\section*{Zone boundary temperature from adatom burial: limits and scaling}

\subsection*{1. Model and result}

Premises: an adatom hops on a square surface lattice, with hop length $s$, one barrier $E_s$ and total hop rate $\Gamma=\nu e^{-E_s/kT}$. The film grows at constant rate $R$. The next layer, of thickness $a$, stops the adatom after the burial time $\tau=a/R$.

Hop directions are independent, so the cross terms in the mean square displacement vanish:
\begin{equation}
\langle r^2\rangle=\Gamma\tau s^2=4D\tau,\qquad D=D_0e^{-E_s/kT},\qquad D_0=\frac{\nu s^2}{4}.
\end{equation}

Convention: the diffusion length is $\ell=\sqrt{D\tau}$, half the rms displacement. The zone boundary $T_b$ is the temperature at which $\ell$ equals the required distance $L$. Below $T_b$ the adatom is buried with $\ell<L$; above it, $\ell>L$. Setting $D\tau=L^2$ and taking the logarithm gives
\begin{equation}
T_b=\frac{E_s}{k\ln\Lambda},\qquad \Lambda=\frac{D_0a}{RL^2}>1 .
\label{eq:Tb}
\end{equation}
For $\Lambda\le1$ there is no boundary: at finite $T$, $D\tau<D_0\tau\le L^2$.

\subsection*{2. Dimensional analysis}

The criterion contains $kT_b$, $E_s$, $D_0$, $\tau$ and $L$. These five quantities span three independent dimensions (energy, length, time), which leaves two groups:
\begin{equation}
\frac{kT_b}{E_s}=f(\Lambda),\qquad \Lambda=\frac{D_0\tau}{L^2}.
\end{equation}
Dimensional analysis leaves $f$ open; the Arrhenius law fixes $f=1/\ln\Lambda$. Consequences:
\begin{itemize}
\item $T_b$ is proportional to $E_s$ at fixed $\Lambda$. The barrier has no crossover: $T_b\to0$ as $E_s\to0$, and $T_b$ grows linearly without bound at large $E_s$.
\item $R$, $L$, $a$ and $D_0$ act through one number. Doubling $L$ has the same effect as quadrupling $R$.
\end{itemize}

\subsection*{3. Regimes of $R$, $L$, $a$ and $D_0$}

Vary one parameter by a factor $p$ from a reference state $(\Lambda_0,T_0)$, with the others fixed. Then $\Lambda=\Lambda_0p^m$, where $m=-1$ for $R$, $m=-2$ for $L$, and $m=+1$ for $a$ or $D_0$. With $y=m\ln p/\ln\Lambda_0$,
\begin{equation}
T_b=\frac{T_0}{1+y}.
\label{eq:y}
\end{equation}

\textbf{Near the reference, $|y|<1$.} The geometric series gives
\begin{equation}
T_b=T_0\,(1-y+y^2-\dots).
\label{eq:near}
\end{equation}
Since $(1+y)(1-y+y^2)=1+y^3$, the three-term form differs from \eqref{eq:y} by the relative amount $y^3$.

\textbf{Cold end, $y\gg1$} (small $R$ or $L$, large $a$ or $D_0$). Expanding in $1/y$,
\begin{equation}
T_b=\frac{E_s}{k\,m\ln p}\left(1-\frac{\ln\Lambda_0}{m\ln p}+\dots\right).
\end{equation}
The reference value survives in the correction alone. The crossover from \eqref{eq:near} is at $y=1$, where $T_b=T_0/2$.

\textbf{Hot end, $\Lambda\to1^+$} (large $R$ or $L$, small $a$ or $D_0$). The limiting values are
\begin{equation}
R_{\max}=\frac{D_0a}{L^2},\qquad L_{\max}=\sqrt{\frac{D_0a}{R}},\qquad a_{\min}=\frac{RL^2}{D_0},\qquad D_{0,\min}=\frac{RL^2}{a}.
\end{equation}
Let $\delta>0$ be the relative distance from the limit. From $1/\ln(1+\epsilon)=1/\epsilon+1/2+O(\epsilon)$,
\begin{equation}
\frac{kT_b}{E_s}=
\begin{cases}
1/\delta-1/2+O(\delta), & R=R_{\max}(1-\delta),\\
1/(2\delta)-1/4+O(\delta), & L=L_{\max}(1-\delta),\\
1/\delta+1/2+O(\delta), & a=a_{\min}(1+\delta)\ \text{or}\ D_0=D_{0,\min}(1+\delta).
\end{cases}
\end{equation}
The logarithm has become a pole. Take $kT_b=E_s$, that is $\Lambda=e$, as the crossover to this regime. It lies at $R_{\max}/e$, $L_{\max}/\sqrt e$, $e\,a_{\min}$ and $e\,D_{0,\min}$. If the hopping law is restricted to $kT<E_s$, the model ends there.

Factors $p$ that mark the regimes:

\begin{center}
\begin{tabular}{lccc}
parameter & $T_b=T_0/2$ & $T_b=2T_0$ & $T_b\to\infty$\\ \hline
$R$ & $\Lambda_0^{-1}$ & $\Lambda_0^{1/2}$ & $\Lambda_0$\\
$L$ & $\Lambda_0^{-1/2}$ & $\Lambda_0^{1/4}$ & $\Lambda_0^{1/2}$\\
$a$ or $D_0$ & $\Lambda_0$ & $\Lambda_0^{-1/2}$ & $\Lambda_0^{-1}$
\end{tabular}
\end{center}

\subsection*{4. Regimes of substrate temperature}

At fixed growth conditions, \eqref{eq:Tb} turns the diffusion length into
\begin{equation}
\frac{\ell}{L}=\Lambda^{(1-T_b/T)/2}.
\end{equation}
\begin{itemize}
\item $T\ll T_b$: $\ell$ falls off as $e^{-E_s/2kT}$.
\item Near $T_b$: $\ell/L=1+\frac12\ln\Lambda\,(T-T_b)/T_b+\dots$; a large $\Lambda$ makes the boundary sharp.
\item $kT\gg E_s$, as a formal limit: $\ell=L_{\max}(1-E_s/2kT+\dots)$.
\end{itemize}
The temperature at which $\ell=fL$ is
\begin{equation}
T_f=\frac{E_s}{k(\ln\Lambda-2\ln f)} .
\label{eq:f}
\end{equation}
The choice $f=1/2$ also gives the boundary for the other convention, in which the rms displacement $2\ell$ equals $L$.

\subsection*{5. Scaling with the melting point}

Suppose $E_s=c\,kT_m$, with $c$ common to a class of materials. Then
\begin{equation}
\frac{T_b}{T_m}=\frac{c}{\ln\Lambda},\qquad
\frac{\partial(T_b/T_m)}{\partial\ln R}=\frac1c\left(\frac{T_b}{T_m}\right)^2 .
\end{equation}
Materials with equal $c$ and equal $\Lambda$ share one value of $T_b/T_m$. If their prefactors differ by a factor $q$ at equal $a$, $R$ and $L$, the ratio changes by the factor $1/(1+\ln q/\ln\Lambda)$. A change in $c$ enters in full proportion. The collapse therefore rests on a common $c$; similar prefactors matter logarithmically.

\subsection*{6. Numbers: evaporated Al model film}

Given: $R=$ 1 nm/s and $L=$ 20 nm, the grain width. The compiled Debye temperature of Al is $\Theta=$ 428 K (Wikipedia). Assumed: attempt frequency $\nu=k\Theta/h$, $s=$ 0.3 nm, $a=$ 0.2 nm and $E_s=$ 0.4 eV. The results below are the model's.

\begin{itemize}
\item $\nu=$ 8.92 ps$^{-1}$, $D_0=$ 0.00201 cm$^2$/s, $\tau=$ 0.200 s.
\item $\ln\Lambda=$ 18.4, hence $T_b=$ 252 K.
\item Barrier sensitivity: $T_b/E_s=$ 630 K/eV.
\item From \eqref{eq:f}, $\ell$ rises from $L/2$ to $2L$ between 234 K and 272 K.
\end{itemize}

Rate dependence at fixed $L$, from \eqref{eq:y} and from the three terms of \eqref{eq:near}:

\begin{center}
\begin{tabular}{ccc}
$R$ (nm/s) & $T_b$ (K) & three terms (K)\\ \hline
0.01 & 202 & 205\\
0.1 & 224 & 224\\
1 & 252 & 252\\
10 & 288 & 287\\
100 & 336 & 331
\end{tabular}
\end{center}

How far from the reference rate can the three-term form replace the full result? The plot compares \eqref{eq:y} with the three terms of \eqref{eq:near} as $R$ varies about the reference $R=$ 1 nm/s, with $L=$ 20 nm, $E_s=$ 0.4 eV, $a=$ 0.2 nm and $D_0$ held fixed. The curves nearly coincide over the tabulated rates, but where the full result has fallen to $T_0/2$ the three terms are back at $T_0$, and where it has risen to $2T_0$ they reach only 1.75 $T_0$.

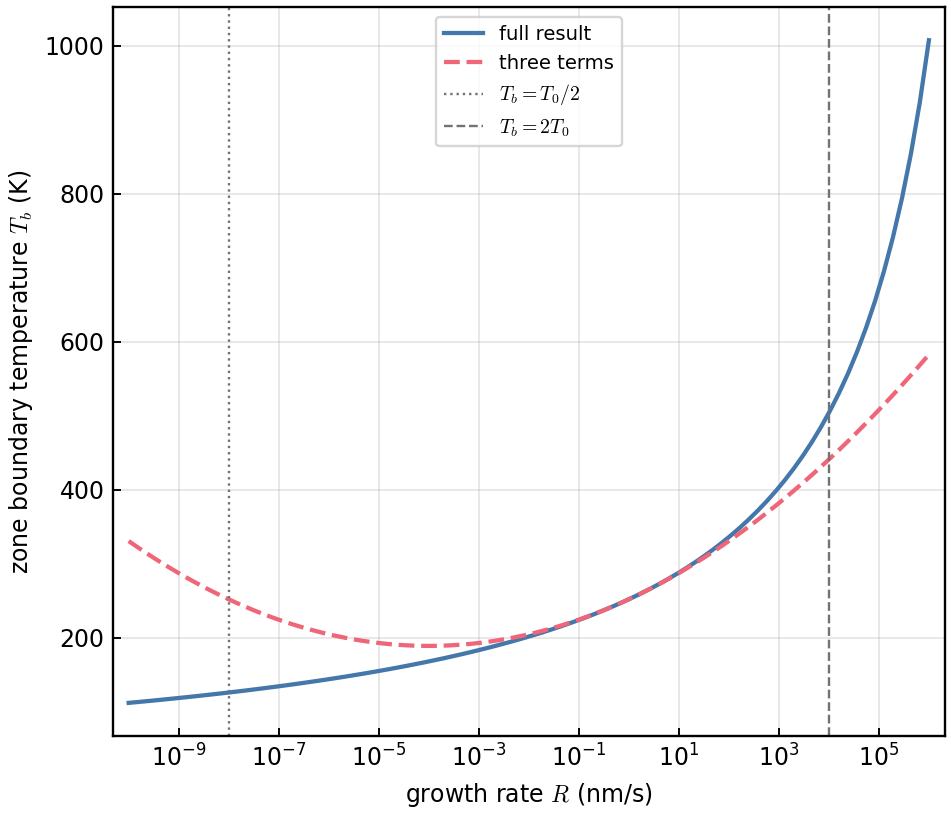

Crossovers:
\begin{itemize}
\item Halving $T_b$ through the rate takes a reduction by 8.00 decades; doubling it takes an increase by 4.00 decades.
\item Doubling $T_b$ through the distance takes an increase of $L$ by a factor of 100.
\item The hot-end limits are $R_{\max}=$ 0.100 m/s and $L_{\max}=$ 0.200 mm.
\item Halving $T_b$ through $L$ would need a distance below the hop length $s$. With $L\ge s$ as the lattice limit, the lowest boundary is at $L=s$, where $\Lambda=\nu a/4R$ and $T_b=$ 173 K.
\end{itemize}

With an assumed $c=$ 5, $T_b/T_m=$ 0.271. A tenfold larger $D_0$ lowers this ratio to 0.241. The chosen $E_s$ and $c$ imply a model melting temperature $E_s/(ck)=$ 928 K.